\section{Halved reset noise in soft reset}

The photodiode node of a 3T pixel is reset through an n-channel transistor. Its source is the node, at voltage $V$, and its drain is held at $V_D$. All voltages are referred to the substrate. The node has total capacitance $C$, the elementary charge is $q>0$, and $U=kT/q$ is the thermal voltage. A current is counted as positive when it raises $V$, that is, when electrons leave the node for the drain.

In weak inversion the transistor current is the difference of a forward and a reverse part,
\begin{equation}
I=I_f-I_r,\qquad I_f=I_s e^{-V/U},\qquad I_r=I_s e^{-V_D/U},
\label{eq:current}
\end{equation}
where $I_s$ is set by the gate voltage. The premises of this section are as follows.
\begin{itemize}
\item $C$, $T$, $V_D$ and the gate voltage are constant during the reset.
\item The transistor is in weak inversion from $t=0$ to the end of the reset.
\item Photocurrent and dark current are omitted.
\item Cutting the transistor off adds no random charge.
\end{itemize}
In \emph{soft reset} $V_D-V\gg U$, so $I_r$ is dropped and $I=I_f$. In \emph{hard reset} the node reaches equilibrium with the drain, $V=V_D$ and $I_f=I_r$. The noise variance $\sigma^2(t)$ is the variance of $V$ over an ensemble of resets, taken at a fixed time $t$ after the start.

\subsection*{Problem 1: The decaying current}

A soft reset starts at $t=0$ with node voltage $V_0$ and current $I_0$. Find $V(t)$ and $I(t)$ without noise.

\textbf{Solution.} With $I_r$ dropped, equation \eqref{eq:current} gives $I=I_0e^{-(V-V_0)/U}$, and charge conservation reads
\begin{equation}
C\frac{dV}{dt}=I_0\,e^{-(V-V_0)/U}.
\label{eq:mean}
\end{equation}
Multiplication by $e^{(V-V_0)/U}/(CU)$ turns the left side into a total derivative:
\begin{equation}
\frac{d}{dt}\,e^{(V-V_0)/U}=\frac{I_0}{CU}\equiv\frac{1}{t_0},\qquad t_0=\frac{CU}{I_0}.
\end{equation}
The exponential equals 1 at $t=0$ and grows linearly, so
\begin{equation}
V(t)=V_0+U\ln\!\left(1+\frac{t}{t_0}\right),\qquad
I(t)=C\frac{dV}{dt}=\frac{CU}{t+t_0}=\frac{C(kT/q)}{t+t_0}.
\label{eq:decay}
\end{equation}
The voltage has no stationary value within the premises. For $t\gg t_0$ the current tends to $CU/t$, which no longer contains $I_0$.

\subsection*{Problem 2: The memory of a deviation}

A second node starts at $V_0+\delta_0$ under the same gate and drain voltages. Find its deviation $\delta(t)$ from the node of Problem 1. Then find, to first order, how much of a deviation present at time $s$ remains at a later time $t$.

\textbf{Solution.} The second node also obeys equation \eqref{eq:mean}, so its exponential $e^{(V-V_0)/U}$ grows at the same rate $1/t_0$ but starts from $e^{\delta_0/U}$. Division by the exponential of the first node gives
\begin{equation}
e^{\delta(t)/U}=\frac{e^{\delta_0/U}+t/t_0}{1+t/t_0}.
\end{equation}
With the abbreviation
\begin{equation}
\rho(t)=\frac{t_0}{t+t_0}
\end{equation}
this becomes
\begin{equation}
\delta(t)=U\ln\!\left[1+\rho(t)\left(e^{\delta_0/U}-1\right)\right].
\label{eq:lag}
\end{equation}
For $|\delta_0|\ll U$ the first-order term is $\delta(t)=\rho(t)\,\delta_0$.

For a deviation present at time $s$, the clock is restarted at $s$. The current there is $CU/(s+t_0)$, so the new starting parameter is $s+t_0$ in place of $t_0$, and the elapsed time is $t-s$. The remaining fraction is therefore
\begin{equation}
G(t,s)=\frac{s+t_0}{(t-s)+(s+t_0)}=\frac{s+t_0}{t+t_0}.
\label{eq:G}
\end{equation}
The decay follows a power law because the conductance that restores the node, $I/U=C/(t+t_0)$, falls together with the current.

\subsection*{Problem 3: The noise variance}

Electrons cross the channel independently, so the number that crosses in a short interval is Poisson distributed with the mean set by $I(t)$ of equation \eqref{eq:decay}. The initial deviation has zero mean and variance $\sigma_0^2$, and it is independent of the later crossings. Deviations are small compared with $U$. Find $\sigma^2(t)$.

\textbf{Solution.} In the interval from $s$ to $s+ds$ the mean number of crossings is $I(s)\,ds/q$, and for a Poisson number the variance equals the mean. Each crossing changes the node voltage by $q/C$. The interval thus adds a voltage deviation of variance
\begin{equation}
\left(\frac{q}{C}\right)^2\frac{I(s)\,ds}{q}=\frac{qI(s)}{C^2}\,ds=\frac{kT}{C}\,\frac{ds}{s+t_0}.
\label{eq:source}
\end{equation}
This is shot noise with one-sided current spectral density $2qI$.

By time $t$ each such deviation has shrunk by the factor $G(t,s)$, and its variance by $G^2$. Contributions from disjoint intervals are independent, so their variances add:
\begin{equation}
\sigma^2(t)=\rho^2\sigma_0^2+\frac{kT}{C}\int_0^t\frac{(s+t_0)^2}{(t+t_0)^2}\,\frac{ds}{s+t_0}.
\end{equation}
One power of $s+t_0$ cancels, and the remaining integral is
\begin{equation}
\int_0^t(s+t_0)\,ds=\frac{(t+t_0)^2-t_0^2}{2}.
\end{equation}
The result is
\begin{equation}
\sigma^2(t)=\frac{kT}{2C}\left[1-\left(\frac{t_0}{t+t_0}\right)^2\right]+\sigma_0^2\left(\frac{t_0}{t+t_0}\right)^2 .
\label{eq:main}
\end{equation}
For $t\gg t_0$ and fixed $\sigma_0^2$ it tends to $kT/(2C)$. The initial variance is forgotten with the same factor $\rho^2$ with which the shot noise approaches its limit.

\subsection*{Problem 4: Where the factor one half comes from}

Let the forward and reverse crossings be independent Poisson processes. Derive a differential equation for $\sigma^2$ that holds for soft and hard reset alike, and compare the two limits.

\textbf{Solution.} In equation \eqref{eq:current} only $I_f$ depends on $V$, with $dI_f/dV=-I_f/U$. During $dt$ a small deviation $\delta$ is therefore multiplied by $1-I_f\,dt/(CU)$. Forward and reverse crossings move the voltage in opposite directions, but their variances add. To first order in $dt$,
\begin{equation}
\frac{d\sigma^2}{dt}=-\frac{2I_f}{CU}\,\sigma^2+\frac{q(I_f+I_r)}{C^2}.
\label{eq:ode}
\end{equation}

\emph{Soft reset.} With $I_r=0$ and $qU=kT$, the right side can be factored:
\begin{equation}
\frac{d\sigma^2}{dt}=\frac{2I_f}{CU}\left(\frac{kT}{2C}-\sigma^2\right).
\label{eq:soft}
\end{equation}
The current multiplies both the noise source and the restoring term, so the value at which they balance stays at $kT/(2C)$ while the current decays. The distance of $\sigma^2$ from this value shrinks by the factor
\begin{equation}
\exp\!\left(-\int_0^t\frac{2\,ds}{s+t_0}\right)=\left(\frac{t_0}{t+t_0}\right)^2,
\end{equation}
which reproduces equation \eqref{eq:main}.

\emph{Hard reset.} At equilibrium $I_r=I_f$, and $I_f$ is constant. The noise source is doubled while the restoring term is unchanged:
\begin{equation}
\frac{d\sigma^2}{dt}=\frac{2I_f}{CU}\left(\frac{kT}{C}-\sigma^2\right).
\end{equation}
The variance tends to $kT/C$. This agrees with the equipartition theorem for a capacitor in thermal equilibrium, $\tfrac12C\sigma^2=\tfrac12kT$.

The half thus arises from the missing reverse current. A soft reset is a one-way flow out of equilibrium, to which equipartition does not apply.

\subsection*{Problem 5: The same result by counting electrons}

Treat the reset as a sequence of single transfers. After $n$ transfers the voltage has risen by $nq/C$, and the next transfer occurs at the rate
\begin{equation}
\lambda_n=\lambda_0e^{-\epsilon n},\qquad \lambda_0=\frac{I_0}{q},\qquad \epsilon=\frac{q}{CU}=\frac{q^2}{CkT}.
\end{equation}
The starting voltage is sharp, so $\sigma_0^2=0$. Find the variance of the time $T_N$ at which the $N$th transfer is complete. From it, obtain the voltage variance at fixed time in the limit $\epsilon\to0$ with $\epsilon N$ held fixed.

\textbf{Solution.} The waiting times are independent and exponentially distributed, with means $1/\lambda_n$ and variances $1/\lambda_n^2$. Both sums are geometric:
\begin{equation}
\langle T_N\rangle=\sum_{n=0}^{N-1}\frac{e^{\epsilon n}}{\lambda_0}=\frac{e^{\epsilon N}-1}{\lambda_0(e^{\epsilon}-1)},\qquad
\mathrm{Var}\,T_N=\sum_{n=0}^{N-1}\frac{e^{2\epsilon n}}{\lambda_0^2}=\frac{e^{2\epsilon N}-1}{\lambda_0^2(e^{2\epsilon}-1)}.
\end{equation}

A sequence that reaches $N$ late by $\Delta T$ is short of $\lambda_N\Delta T$ transfers at the fixed time $t=\langle T_N\rangle$. The formula below shows that this shortfall is of order $\epsilon^{-1/2}$. Over so many transfers the rate changes by a relative amount of order $\epsilon^{1/2}$. Their own Poisson scatter is of order $\epsilon^{-1/4}$, smaller than the shortfall by a factor of order $\epsilon^{1/4}$. Both corrections vanish in the limit, and to leading order the count has the variance
\begin{equation}
\sigma_N^2=\lambda_N^2\,\mathrm{Var}\,T_N=\frac{1-e^{-2\epsilon N}}{e^{2\epsilon}-1}\;\longrightarrow\;\frac{1-e^{-2\epsilon N}}{2\epsilon}.
\label{eq:count}
\end{equation}

The mean time supplies the link to $t$. Since $\lambda_0\epsilon=I_0/(CU)=1/t_0$, it tends to $t=t_0(e^{\epsilon N}-1)$, so that $e^{-\epsilon N}=t_0/(t+t_0)=\rho$. Multiplication by $(q/C)^2$ converts the count to a voltage:
\begin{equation}
\sigma^2=\frac{q^2}{C^2}\,\frac{CkT}{2q^2}\,(1-\rho^2)=\frac{kT}{2C}\,(1-\rho^2).
\end{equation}
This is equation \eqref{eq:main} with $\sigma_0^2=0$, obtained without a noise current.

The sum also shows which transfers matter. The variances of the waiting times grow as $e^{2\epsilon n}$, so the late, slow transfers carry most of the timing spread when $\epsilon N\gg1$.

\subsection*{Problem 6: How long the reset must last}

The initial variance exceeds the limit by the factor $r_0=2C\sigma_0^2/(kT)>1$. Find the reset time after which $\sigma^2$ lies above $kT/(2C)$ by no more than a fraction $\eta$, where $0<\eta<r_0-1$.

\textbf{Solution.} Division of equation \eqref{eq:main} by $kT/(2C)$ gives
\begin{equation}
\frac{\sigma^2(t)}{kT/(2C)}-1=(r_0-1)\left(\frac{t_0}{t+t_0}\right)^2 .
\label{eq:excess}
\end{equation}
The right side decreases with $t$. Setting it equal to $\eta$ yields the shortest sufficient time,
\begin{equation}
t_\eta=t_0\left(\sqrt{\frac{r_0-1}{\eta}}-1\right).
\label{eq:teta}
\end{equation}
Because $t_0=CU/I_0$, this time is inversely proportional to the starting current when $r_0$ and $\eta$ are fixed.

\subsection*{Problem 7: A 3T pixel with a short reset}

A model 3T pixel has a photodiode node of total capacitance 5 fF at 300 K and is soft-reset for 1 $\mu$s. The starting current is assumed to be 10 nA, in weak inversion, and the initial rms deviation is assumed to be 2 mV. The drain is assumed to lie 300 mV above the node at the end of the reset.
\begin{enumerate}
\item[(a)] Find $t_0$, the voltage rise and the final current.
\item[(b)] Find the rms noise in volts and in electrons, and compare it with hard reset.
\item[(c)] Is the reset long enough for an excess variance of at most 1\%?
\item[(d)] A second pixel is assumed to start 20 mV higher. What mean offset remains?
\end{enumerate}

\textbf{Solution.} (a) The thermal voltage is 25.9 mV, which gives $t_0=CU/I_0=$ 12.9 ns. By equation \eqref{eq:decay} the node rises by 113 mV, which corresponds to 3520 electrons. The current falls to 0.128 nA.

The ratio $I_r/I_f=e^{-(V_D-V)/U}$ is largest at the end of the reset, where $V$ is highest. It equals 9.1 × 10⁻⁶ there. This is the largest fraction by which the reverse current raises the shot-noise source in equation \eqref{eq:ode}, and the soft-reset formula leaves it out.

(b) The remaining fraction of an initial deviation is $\rho=$ 1.28\%. The assumed initial deviation is less than a tenth of $U$, in line with the small-deviation premise, and it contributes an rms value of 0.0255 mV at the end. The shot noise of the reset contributes 0.644 mV. The two add in quadrature according to equation \eqref{eq:main}:
\begin{equation}
\sigma=\sqrt{\frac{kT}{2C}(1-\rho^2)+\sigma_0^2\rho^2}.
\end{equation}
The total is 0.644 mV, or $C\sigma/q=$ 20.1 electrons. Hard reset of the same node gives $\sqrt{kT/C}=$ 0.910 mV, or 28.4 electrons. The variance in soft reset is 0.5007 times that of hard reset, and the rms noise is 0.708 times as large.

The curves for three initial rms deviations $\sigma_0$ merge at the soft-reset limit $\sqrt{kT/(2C)}$, which the noise approaches from above or from below. They show $\sigma$ from equation \eqref{eq:main} against the reset time, with the capacitance of 5 fF, the temperature of 300 K and the starting current of 10 nA held fixed. A node that starts with more noise than hard reset would leave falls below the hard-reset value $\sqrt{kT/C}$ on the way.

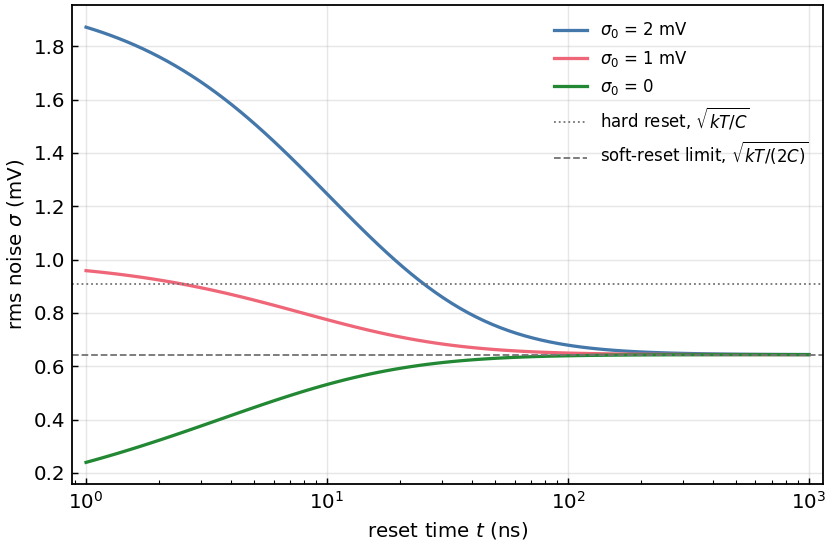

(c) The initial variance is $r_0=$ 9.66 times the limit $kT/(2C)$. Equation \eqref{eq:teta} requires 367 ns, which is shorter than the reset. At the end of the reset the excess variance from equation \eqref{eq:excess} is 0.141\%.

(d) The offset is not restricted to small values, so equation \eqref{eq:lag} is used in full. It leaves 0.382 mV. This is a shift of the mean, an image lag that repeats for the same starting voltage, and it does not enter $\sigma^2$. It is smaller than the rms noise of a single reset.

For this model pixel the reset noise has therefore reached the halved variance, to within the excess found in (c):
\begin{equation}
\sigma^2\simeq\frac{kT}{2C}.
\end{equation}